# Capacitance of a periodic thin interdigitated capacitor

## 1. Premises and conventions

- Flat conducting fingers of zero thickness lie in the plane $y=0$. They are infinitely long in the third direction. Each has width $w>0$, and neighbours are separated by gaps $s>0$. The array is infinite in $x$.
- Pitch: $p=w+s$. Finger potentials alternate between $+V/2$ and $-V/2$ with $V>0$, so the electrical period is $2p$. One positive finger is centred at $x=0$, and the next negative finger at $x=p$.
- The region $y>0$ has absolute permittivity $\varepsilon_1$, and $y<0$ has $\varepsilon_2$. Both are uniform, isotropic, real and positive. There is no free charge outside the fingers and no conduction in the dielectrics.
- The field is quasi-static, and the potential is uniform along each finger.
- The potential $\phi$ is bounded and $2p$-periodic in $x$. The field $\mathbf E=-\nabla\phi$ vanishes as $|y|\to\infty$. At a distance $r$ from a finger edge it grows no faster than $r^{-1/2}$.
- $C$ is the charge on the positive fingers divided by $V$. $A$ is the plan area, fingers and gaps together.
- The complete elliptic integral of the first kind is written with its modulus:

$$K(k)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}} .$$

Define

$$k=\sin\frac{\pi w}{2p},\qquad k'=\sqrt{1-k^2}=\cos\frac{\pi w}{2p}.$$

**Claim.**

$$\boxed{\frac{C}{A}=\frac{\varepsilon_1+\varepsilon_2}{2(w+s)}\,\frac{K(k)}{K(k')}}$$

Plan: show that the premises fix the field, construct it explicitly, then integrate it for voltage and charge.

## 2. The premises fix the field

Let $\psi$ be the difference of two potentials that meet the premises. Then $\psi=0$ on all fingers. Across each gap, $\psi$ and $\varepsilon\,\partial_y\psi$ are continuous.

Take one period, cut it off at $|y|=Y$, and remove discs of radius $r$ around the finger edges. Since $\nabla\cdot(\varepsilon\nabla\psi)=0$, Green's identity turns $\int\varepsilon|\nabla\psi|^2\,dx\,dy$ into boundary integrals of $\varepsilon\psi\,\partial_n\psi$:

- On the fingers they vanish because $\psi=0$.
- On the two sides of a gap they cancel by continuity.
- On the two ends of the period they cancel by periodicity.
- At $|y|=Y$ they tend to zero, because $\psi$ is bounded and its gradient vanishes.
- On the small circles they are bounded by a constant times $r\cdot r^{-1/2}$, which tends to zero.

Hence $\nabla\psi=0$, and $\psi=0$ because it vanishes on the fingers. Any field that meets the premises is therefore the required field.

## 3. Constructing the field in a half-strip

Work first in $0<x<p$, $y>0$, with $z=x+iy$. Put

$$F(z)=E_x-iE_y .$$

The Cauchy–Riemann equations for $F$ read $\partial_xE_x+\partial_yE_y=0$ and $\partial_yE_x-\partial_xE_y=0$. An analytic $F$ thus gives a field free of divergence and curl.

Introduce

$$t=\cos\frac{\pi z}{p}=\cos\frac{\pi x}{p}\cosh\frac{\pi y}{p}-i\sin\frac{\pi x}{p}\sinh\frac{\pi y}{p}.$$

Inside the half-strip $\operatorname{Im}t<0$. Choose

$$F=\frac{B}{\sqrt{k'-t}\,\sqrt{k'+t}},\qquad B>0,$$

with principal square roots. For $\operatorname{Im}t<0$ neither argument is zero or meets the negative real axis, so $F$ is analytic in the half-strip.

On the boundary, $t$ is real and is approached from below. There are three cases.

**(a) Gap, $w/2<x<p-w/2$, $y=0$.** Here $|t|<k'$. Both roots are real and positive, so

$$E_y=0,\qquad E_x=\frac{B}{\sqrt{k'^2-\cos^2(\pi x/p)}} .$$

**(b) $t>k'$.** The first root becomes $+i\sqrt{t-k'}$, and $F=-iB/\sqrt{t^2-k'^2}$. Therefore

$$E_x=0,\qquad E_y=\frac{B}{\sqrt{t^2-k'^2}} .$$

The part $k'<t<1$ is the half-finger $0<x<w/2$. The part $t>1$ is the line $x=0$, $y>0$.

**(c) $t<-k'$.** The second root becomes $-i\sqrt{|t|-k'}$, and

$$E_x=0,\qquad E_y=-\frac{B}{\sqrt{t^2-k'^2}} .$$

The part $-1<t<-k'$ is the half-finger $p-w/2<x<p$. The part $t<-1$ is the line $x=p$, $y>0$.

The tangential field vanishes on both half-fingers, so each is an equipotential. The half-strip is simply connected, so the potential

$$\phi(z)=\frac V2-\operatorname{Re}\int_0^zF\,d\zeta$$

is single-valued. The integrand is the work element, since $\operatorname{Re}(F\,dz)=E_x\,dx+E_y\,dy$. The second half-finger has potential $-V/2$ if $B$ is chosen so that the gap voltage equals $V$. Section 5 does this.

**Far field.** From $|t|^2=\cos^2(\pi x/p)+\sinh^2(\pi y/p)$,

$$|F|^2\le\frac{B^2}{\sinh^2(\pi y/p)-k'^2}$$

once the denominator is positive. The field decays exponentially, and $\phi$ stays bounded.

**Edges.** At $x=w/2$ and $x=p-w/2$, $dt/dz=-(\pi/p)\sin(\pi z/p)$ is nonzero. One factor under the roots thus has a simple zero in $z$, and $|F|$ grows as $r^{-1/2}$, as admitted.

## 4. Extending the field to the whole plane

**Sideways.** On $x=0$ and $x=p$ the normal field $E_x$ is zero. Even reflection of $\phi$ in these lines gives a harmonic function. Repeated reflection has period $2p$ and produces the alternating finger potentials.

**Downwards.** Set $\phi(x,-y)=\phi(x,y)$. At a gap:

- $\phi$ is continuous.
- $E_y=0$ on both sides, so $\varepsilon_1E_y(0^+)=\varepsilon_2E_y(0^-)=0$.

Both interface conditions hold for any pair $\varepsilon_1,\varepsilon_2$. All premises are met, and by Section 2 this is the field. The potential does not depend on the permittivities. They enter through the charge.

## 5. Voltage

Integrate $E_x$ across the gap:

$$V=\int_{w/2}^{p-w/2}\frac{B\,dx}{\sqrt{k'^2-\cos^2(\pi x/p)}} .$$

Substitute $\cos(\pi x/p)=k'\sin\theta$. Then

$$dx=-\frac p\pi\,\frac{k'\cos\theta\,d\theta}{\sqrt{1-k'^2\sin^2\theta}},$$

and the root in the integrand is $k'\cos\theta$. The limits run from $\theta=\pi/2$ to $-\pi/2$. Reversing them removes the minus sign:

$$V=\frac{Bp}{\pi}\int_{-\pi/2}^{\pi/2}\frac{d\theta}{\sqrt{1-k'^2\sin^2\theta}}=\frac{2Bp}{\pi}K(k').$$

This fixes $B=\pi V/[2pK(k')]$.

## 6. Charge

On the positive finger $t=\cos(\pi x/p)$, and

$$t^2-k'^2=(1-k'^2)-\sin^2\frac{\pi x}{p}=k^2-\sin^2\frac{\pi x}{p}.$$

By Gauss's law, the charge per unit length on its upper face is

$$q_1=\varepsilon_1\int_{-w/2}^{w/2}\frac{B\,dx}{\sqrt{k^2-\sin^2(\pi x/p)}} .$$

Substitute $\sin(\pi x/p)=k\sin\theta$, so that

$$dx=\frac p\pi\,\frac{k\cos\theta\,d\theta}{\sqrt{1-k^2\sin^2\theta}} .$$

The root is $k\cos\theta$, and the limits are $\pm\pi/2$. Hence

$$q_1=\frac{2\varepsilon_1Bp}{\pi}K(k).$$

The mirrored field gives the same expression with $\varepsilon_2$ on the lower face. The total is

$$q=\frac{2(\varepsilon_1+\varepsilon_2)Bp}{\pi}K(k).$$

## 7. Result

Divide charge by voltage:

$$\frac qV=(\varepsilon_1+\varepsilon_2)\frac{K(k)}{K(k')} .$$

This is the capacitance per unit length of one positive finger. One positive finger occupies the width $2p=2(w+s)$. Division by this width gives the claim.

## 8. Checks and consequences

**Flux through the mid-gap plane.** On $x=p/2$, $t=-i\sinh(\pi y/p)$ and

$$E_x=\frac{B}{\sqrt{k'^2+\sinh^2(\pi y/p)}} .$$

No flux crosses $x=0$, the gap or infinity. All flux from the upper face of the half-finger must therefore cross $x=p/2$. With $\sinh(\pi y/p)=\tan\theta$,

$$\int_0^\infty E_x\,dy=\frac{Bp}{\pi}\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\cos^2\theta}}=\frac{Bp}{\pi}K(k).$$

This equals $q_1/(2\varepsilon_1)$, as required.

**Equal widths.** For $w=s$, $k=k'$ and

$$\frac CA=\frac{\varepsilon_1+\varepsilon_2}{4w} .$$

**Exchange of finger and gap.** Since $\sin(\pi s/2p)=\cos(\pi w/2p)$, exchanging $w$ and $s$ exchanges $k$ and $k'$. At fixed permittivities,

$$\left.\frac CA\right|_{w,s}\left.\frac CA\right|_{s,w}=\left(\frac{\varepsilon_1+\varepsilon_2}{2p}\right)^2 .$$

**Finger fraction.** At fixed $p$, increasing $w$ raises $k$ and lowers $k'$. The integrand of $K$ rises with its modulus, so $C/A$ rises with $w$.

Relative to its value at equal widths, $C/A$ at fixed pitch and permittivities equals $K(k)/K(k')$, plotted here against the finger fraction $w/p$. The curve passes through 1 at $w=s$ and rises most steeply where the gaps become narrow.

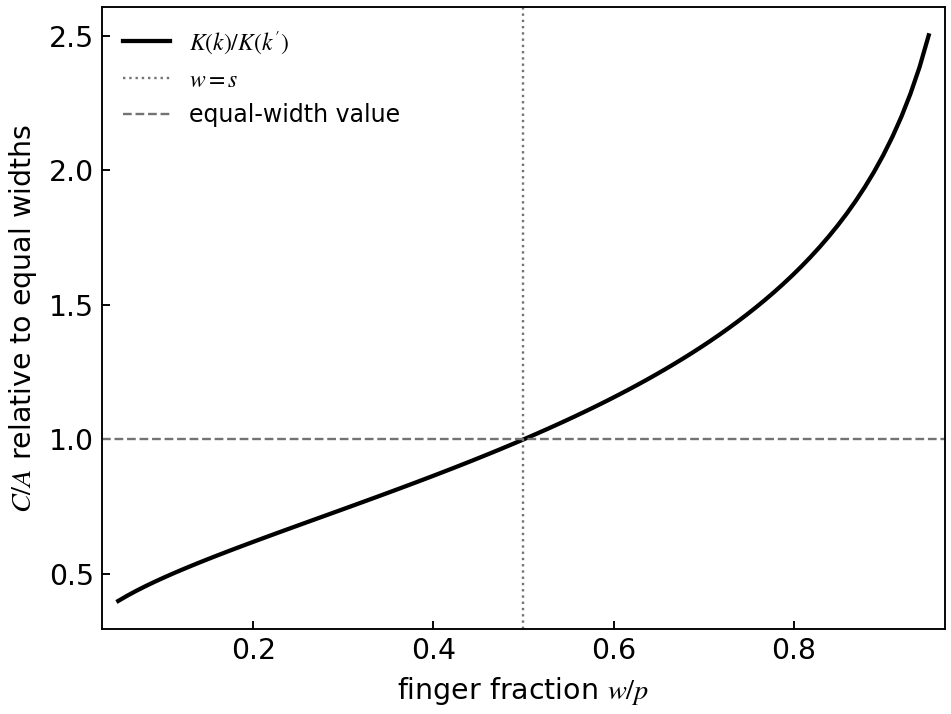

**Scaling.** At fixed $w/s$, $k$ is fixed and $C/A\propto1/p$.

## 9. How far the field reaches

The function $-\phi(p-x,y)$ meets the same premises as $\phi(x,y)$. By Section 2 the two are equal. Together with evenness in $x$, this leaves cosines of odd order. Laplace's equation and decay at infinity give, for $y>0$,

$$\phi=\sum_{n=1,3,5,\dots}a_n\cos\frac{n\pi x}{p}\,e^{-n\pi y/p}.$$

The energy per unit length in $0<x<p$, $y>h$ is $\frac{\varepsilon_1}{2}\int|\nabla\phi|^2\,dx\,dy$. Cross terms vanish by orthogonality. For one term, the $x$-integral of the squared gradient is $a_n^2(n\pi/p)^2p\,e^{-2n\pi y/p}$. Integration over $y$ then gives

$$U(h)=\frac{\pi\varepsilon_1}{4}\sum_{n\ \text{odd}}n\,a_n^2\,e^{-2n\pi h/p}.$$

Every $n$ is at least 1, so

$$\frac{U(h)}{U(0)}\le e^{-2\pi h/p}.$$

This bounds the share of the upper half-space energy that lies above height $h$.

## 10. Illustration: fingers on silicon under polyimide

**Data.** The fingers have $w=$ 800 nm and $s=$ 400 nm. The section considered contains 15 electrical periods of an infinite array and has a finger length of 0.1 mm. The temperature is 300 K.

The high-resistivity silicon is modelled as a lossless half-space with relative permittivity 11.7 (compiled value, Ioffe Institute). The polyimide is modelled as a lossless half-space with an assumed relative permittivity of 3.4. The capacitances below belong to this model.

**Geometry.** The pitch is $p=$ 1200 nm. The moduli are $k=$ 0.8660 and $k'=$ 0.5000.

**Elliptic integrals.** $K(k)=$ 2.1565 and $K(k')=$ 1.6858, with ratio 1.279.

**Capacitance.** The boxed result gives

$C/A=$ 7.13 × 10⁻⁵ F/m².

The plan area of the section is $A=2pN\ell$, where $N$ is the number of periods and $\ell$ the finger length. This gives $A=$ 0.00360 mm² and

$C=$ 0.257 pF.

The silicon side carries the fraction $\varepsilon_2/(\varepsilon_1+\varepsilon_2)=$ 0.775 of the charge.

**Exchanged widths.** With finger and gap widths exchanged at the same pitch, $C/A$ becomes 4.35 × 10⁻⁵ F/m².

**Reach into the cover.** At most a fraction 1.5 × 10⁻⁷ of the energy in the polyimide half-space lies more than 3000 nm above the fingers.